Dear colleague,

A point defect shifts the normal-mode frequencies of the crystal around it, and these shifts contribute to its formation entropy. In the classical limit the sum over all modes reduces to one determinant, taken over the few coordinates whose springs the defect changes, and a simple mass term. I derive both below, treat the vacancy, where three modes disappear, extend the result to any temperature, and end with a spring model of a vacancy in aluminium.

PREMISES AND CONVENTIONS

Take a piece of crystal with N movable atoms inside a shell of atoms held fixed. The shell is thick enough that no movable atom interacts with anything beyond it, so the volume is fixed too. I use three premises.

(a) The energy is harmonic: U = U_eq + ½ uᵀΦu. Here u is the column of the 3N displacements, measured from the equilibrium positions of the piece in question, and Φ is the symmetric matrix of force constants.
(b) Φ does not depend on temperature.
(c) The perfect and the defective piece are both stable, so both force-constant matrices are positive definite. The fixed shell excludes a free translation of the whole piece.

A subscript 0 marks the perfect piece and a prime the defective one. All atoms of the perfect piece have mass M. The Boltzmann constant is k, and the entropy of choosing a site for the defect is left out.

The static lattice Green function is G0 = Φ0⁻¹, with a positive sign. A constant external force p on the atoms is balanced when Φ0 u = p, so u = G0 p. An element of G0 is therefore the displacement of one coordinate per unit static force on another.

Let m be the diagonal matrix of the masses, each repeated for its three coordinates. The equation of motion is m ü = −Φu. With v = m^(1/2) u it becomes v̈ = −Dv, where

D = m^(−1/2) Φ m^(−1/2).

D is symmetric and positive definite. Its 3N eigenvalues are the squared mode frequencies ω_s².

ONE OSCILLATOR

A mode of frequency ω has the levels ħω(n + ½). Put x = ħω/kT. The geometric series gives the partition function 1/[2 sinh(x/2)], so the free energy of the mode is

f(ω) = kT ln[2 sinh(x/2)].   (1)

The entropy is −∂f/∂T at fixed ω. Since ∂x/∂T = −x/T,

s(ω) = k{(x/2) coth(x/2) − ln[2 sinh(x/2)]}.   (2)

As x tends to zero, (x/2) coth(x/2) tends to 1 and 2 sinh(x/2)/x tends to 1. Hence the classical limit is

s(ω) → k(1 − ln x).   (3)

FROM FREQUENCIES TO A DETERMINANT

First let the defect keep the number of movable atoms, as a substitutional atom does. Both pieces then have 3N modes. When (3) holds for all of them, the constants and the factors ħ/kT cancel in the difference:

ΔS = S′ − S_0 = k Σ ln(ω_s/ω′_s).   (4)

The sum needs no pairing of old modes with new ones, because it depends on the two products of frequencies alone. The product of the squared frequencies is the product of the eigenvalues of D, which is det D. Therefore

ΔS = −(k/2) ln(det D′/det D0).

The determinant of a product is the product of the determinants, so det D = det Φ/det m. This separates springs from masses:

ΔS = −(k/2) ln(det Φ′/det Φ0) + (k/2) ln(det m′/det m0).   (5)

Write Φ′ = Φ0 + ΔΦ. Because G0 is the inverse of Φ0,

Φ′ = Φ0(1 + G0ΔΦ), so det Φ′/det Φ0 = det(1 + G0ΔΦ).

If one atom of mass M is replaced by one of mass M′, three diagonal elements of m change, and det m′/det m0 = (M′/M)³. Equation (5) becomes

ΔS = −(k/2) ln det(1 + G0ΔΦ) + (3k/2) ln(M′/M).   (6)

The determinant is a ratio of two positive numbers, so its logarithm is real. The first term contains no mass, since Φ0 and ΔΦ are properties of the energy surface. In the classical limit the masses thus enter through the last term alone. A heavier substitute raises the entropy even if every spring stays as it was.

Equation (6) compares two pieces of crystal. A formation entropy also includes the entropies of the atoms exchanged with reservoirs. I add that term for the vacancy below.

REDUCTION TO THE DEFECT SPACE

The matrix in (6) has 3N rows, but most of them do no work. Call the coordinates on which ΔΦ has nonzero elements the defect space, and list them first. Then ΔΦ has a single nonzero block Λ, in the upper left corner. Let γ be the block of G0 within the defect space, and η the block of G0 that links the remaining coordinates to it. In block form

1 + G0ΔΦ = [ 1 + γΛ , 0 ; ηΛ , 1 ],

where the semicolon separates the two block rows. This matrix is block triangular, so its determinant is the product of the determinants of its diagonal blocks:

det(1 + G0ΔΦ) = det(1 + γΛ).   (7)

The right-hand side has the size of the defect space. The rest of the crystal enters through γ, the static response of the perfect lattice at the defect coordinates.

A single altered bond shows what this means. Let the spring constant of one bond change by Δκ. Its energy is ½Δκ(bᵀu)², where bᵀu is the elongation of the bond, so ΔΦ = Δκ b bᵀ. The matrix determinant lemma then gives

det(1 + G0ΔΦ) = 1 + Δκ bᵀG0b.

The number bᵀG0b is the elongation of that bond in the perfect crystal when unit forces pull its two ends apart. A weakened bond has Δκ < 0, which makes the determinant smaller than 1 and the entropy change positive.

THE VACANCY

Removing an atom removes three coordinates, so (4) does not apply as it stands. The removed atom is placed in a reservoir, an infinite perfect crystal of the same kind. Let ν(ω) be the mode density of the reservoir per atom, with integral 3, and let s_b be its entropy per atom. If S_v is the entropy of the piece with N − 1 movable atoms, the formation entropy is

S_f = S_v − S_0 + s_b.   (8)

The numbers of modes balance: (3N − 3) − 3N + 3 = 0.

To use the determinant, keep the three coordinates of the removed atom as a bookkeeping device. Cut all its bonds to the crystal and tie it to its empty site by an isotropic spring of constant K. It then vibrates in three modes of frequency ω_K = √(K/M), independent of everything else. The new force-constant matrix has two blocks, that of the true vacancy and K times the 3 × 3 unit matrix. It is positive definite and has 3N rows. Let ΔΦ_K be its difference from Φ0. No mass has changed, so (6) gives

S_v + 3s(ω_K) − S_0 = −(k/2) ln det(1 + G0ΔΦ_K).

Define the geometric mean frequency ω_g of the reservoir by ln ω_g = (1/3)∫ν(ω) ln ω dω, with frequencies in any fixed unit. By (3), s_b = 3k[1 − ln(ħω_g/kT)] and 3s(ω_K) = 3k[1 − ln(ħω_K/kT)]. Inserting these in (8) yields

S_f = −(k/2) ln det(1 + G0ΔΦ_K) + 3k ln(ω_K/ω_g).   (9)

The auxiliary spring has to drop out, and it does. The determinant is proportional to K³, so the first term contains −(3k/2) ln K. The second contains +(3k/2) ln K. We may therefore choose K freely. The choice K = Mω_g² makes the last term vanish and leaves

S_f = −(k/2) ln det(1 + G0ΔΦ_K), with K = Mω_g².   (10)

For a crystal of one kind of atom every ω² is an eigenvalue of the force constants divided by M. Hence Mω_g² does not depend on M, and neither does the classical S_f of the vacancy.

ANY TEMPERATURE

Return to two pieces with 3N modes each, and drop the classical limit. Let g0(ω) and g′(ω) be their mode densities and Δg = g′ − g0. Free energies of independent modes add, so

ΔF = ∫ f(ω) Δg(ω) dω.   (11)

The change of density follows from a determinant at finite frequency. Let V = D′ − D0, which includes any change of mass, and define

Δ(z) = det[1 − (z − D0)⁻¹V] = det(z − D′)/det(z − D0).

The second form follows from z − D′ = (z − D0)[1 − (z − D0)⁻¹V]. In terms of eigenvalues, Δ(z) is the product of all factors (z − ω′_s²) divided by the product of all factors (z − ω_s²).

Now set z = ω² + i0, just above the real axis. A factor (ω² − ω_s²) + i0 has phase 0 if the mode lies below ω, and phase π if it lies above. Adding these phases, the phase of Δ is π times the number of new modes above ω minus the number of old modes above ω. Let 𝒩(ω) count the modes below ω. The totals are equal, so the difference of the numbers above is minus the difference of the numbers below. With the phase shift defined as δ(ω) = −arg Δ(ω² + i0), the phases of the factors being added as described,

δ(ω) = π[𝒩′(ω) − 𝒩0(ω)], and Δg(ω) = (1/π) dδ/dω.   (12)

The free energy change is thus the oscillator free energy integrated over the phase-shift change of the mode density:

ΔF = (1/π) ∫ f(ω) (dδ/dω) dω.

The phase shift is zero below the lowest mode of both pieces, which lies at a positive frequency, and zero above the highest. Integration by parts leaves no boundary term. From (1), df/dω = (ħ/2) coth(ħω/2kT), so

ΔF = −(1/π) ∫ (ħ/2) coth(ħω/2kT) δ(ω) dω.   (13)

The sign is easy to check. If the defect raises one frequency from ω1 to ω2, a mode is missing between them and δ = −π there. Equation (13) then gives f(ω2) − f(ω1), as it must.

For a vacancy, apply (13) to the piece with the auxiliary spring and correct for the reservoir as before. The vibrational formation free energy is

F_vib = ΔF_K − 3f(ω_K) + ∫ν(ω) f(ω) dω,   (14)

and the formation entropy at any temperature is −∂F_vib/∂T.

The approach to the classical limit follows from the expansion ln[2 sinh(x/2)] = ln x + x²/24 + …, valid for small x. Summed over the modes, it gives

ΔF = (kT/2) ln(det D′/det D0) + (ħ²/24kT) Σ(ω′_s² − ω_s²) + …   (15)

The first term is −TΔS with the classical ΔS of (5). Differentiating the second with respect to T, with a minus sign, gives the leading quantum correction to the entropy:

ΔS_qu = (ħ²/24kT²) Σ(ω′_s² − ω_s²).   (16)

A defect that lowers the sum of the squared frequencies therefore has an entropy change below its classical value at high temperature.

THE LOCAL EINSTEIN ESTIMATE

The local Einstein estimate keeps the 3 × 3 diagonal blocks of the force-constant matrices and drops the rest. Each atom then vibrates as if its neighbours were at rest, and the determinant factorises into one small determinant per atom.

I assume a model crystal with the fcc structure of aluminium. Nearest neighbours are joined by central springs of constant κ, which are unstretched at equilibrium. A bond along the unit vector n contributes κ n nᵀ to the diagonal block of each of its atoms. An fcc atom has z = 12 neighbours, along the directions (±1, ±1, 0)/√2 and their permutations. Adding the twelve contributions gives

κ Σ n nᵀ = 4κ·1.

Every atom of the perfect crystal thus has three modes of frequency ω with Mω² = 4κ.

Now remove an atom. The cut springs were unstretched, so no net force appears and the remaining atoms stay where they are. Each of the z neighbours loses one bond, and its block becomes 4κ·1 − κ n nᵀ, with n pointing at the vacancy. The eigenvalue along n is 3κ. The two eigenvalues perpendicular to n remain 4κ. One mode per neighbour therefore softens, from ω to ω′ with

ω′/ω = √(3/4).

In the same estimate all reservoir modes have frequency ω, so ω_g = ω. The choice K = 4κ in (10) leaves the block of the removed atom unchanged, and its factor in the determinant is 1. Each neighbour contributes a factor 3/4. The result is

S_f = −(k/2) ln (3/4)^z = z k ln(ω/ω′) = 6k ln(4/3).   (17)

The spring constant and the mass have cancelled. The factor z counts one softened mode per neighbour.

NUMBERS FOR THE ALUMINIUM MODEL

Equation (17) gives a classical formation entropy of 1.73 k, which is 0.149 meV/K.

The quantum result needs a frequency scale. I take it from the Debye temperature of aluminium, 428 K, a compiled value listed by Wikipedia with no temperature stated. In a Debye spectrum the mode density is proportional to ω² up to the cutoff ω_D, so the mean of ω² is (3/5)ω_D². In the spring model the mean of ω² is the trace of D divided by 3N. The trace involves the diagonal blocks alone, so the mean is 4κ/M, the squared Einstein frequency. I fix κ by equating the two means. The Einstein temperature is then

θ_E = ħω/k = √(3/5) θ_D = 332 K.

Choose T = 600 K. The bulk mode has x = θ_E/T = 0.553, and the softened mode has x′ = √(3/4) x = 0.479. In (14) the auxiliary modes and the reservoir modes cancel for K = 4κ, which leaves twelve softened modes. Equation (2) gives

S_f = 12[s(ω′) − s(ω)] = 1.69 k = 0.145 meV/K.

This lies below the classical value by 0.0377 k. Equation (16) accounts for the difference. Each of the twelve squared frequencies falls by ω²/4, so the sum in (16) is −3ω², and the correction is −k x²/8 = −0.0382 k.

The free energy follows from (1) in the same way:

F_vib = 12[f(ω′) − f(ω)] = −91.2 meV.

For a dilute equilibrium population of non-interacting vacancies at fixed volume, the site fraction is exp[−(E_f + F_vib)/kT], where E_f is the static formation energy. The vibrations multiply it by exp(−F_vib/kT) = 5.84. The classical factor is exp(S_f/k) = (4/3)⁶ = 5.62.

So at this temperature the quantum treatment lowers the entropy of the model vacancy and yet raises its site fraction at given E_f. Equation (15) shows why. The leading correction to F_vib is −kT x²/8 and that to T S_f is also −kT x²/8, so the vibrational energy F_vib + T S_f changes by −kT x²/4. The quantum correction lowers the energy by twice as much as it lowers T S_f, so it lowers the free energy.

As the temperature rises, S_f/k approaches the classical value from below, while −F_vib/kT, the logarithm of the vibrational factor in the site fraction, approaches it from above. Both are plotted against temperature for the aluminium model, with θ_D held at 428 K.

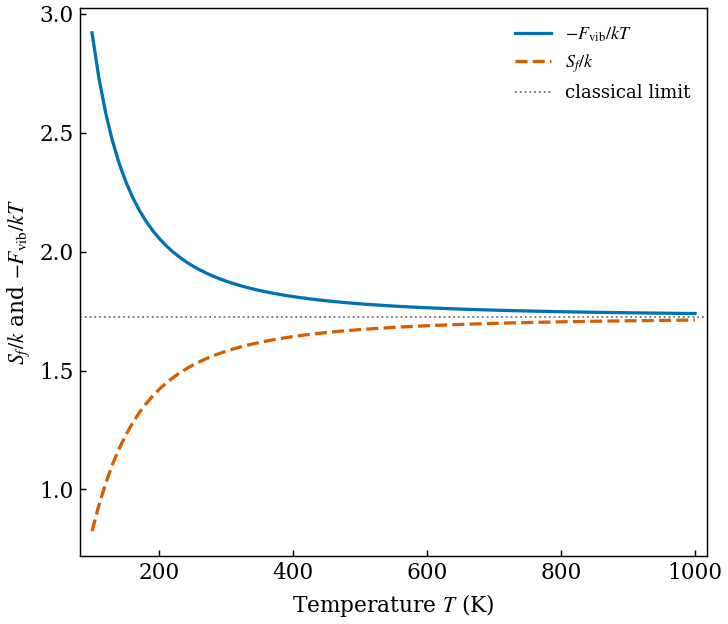

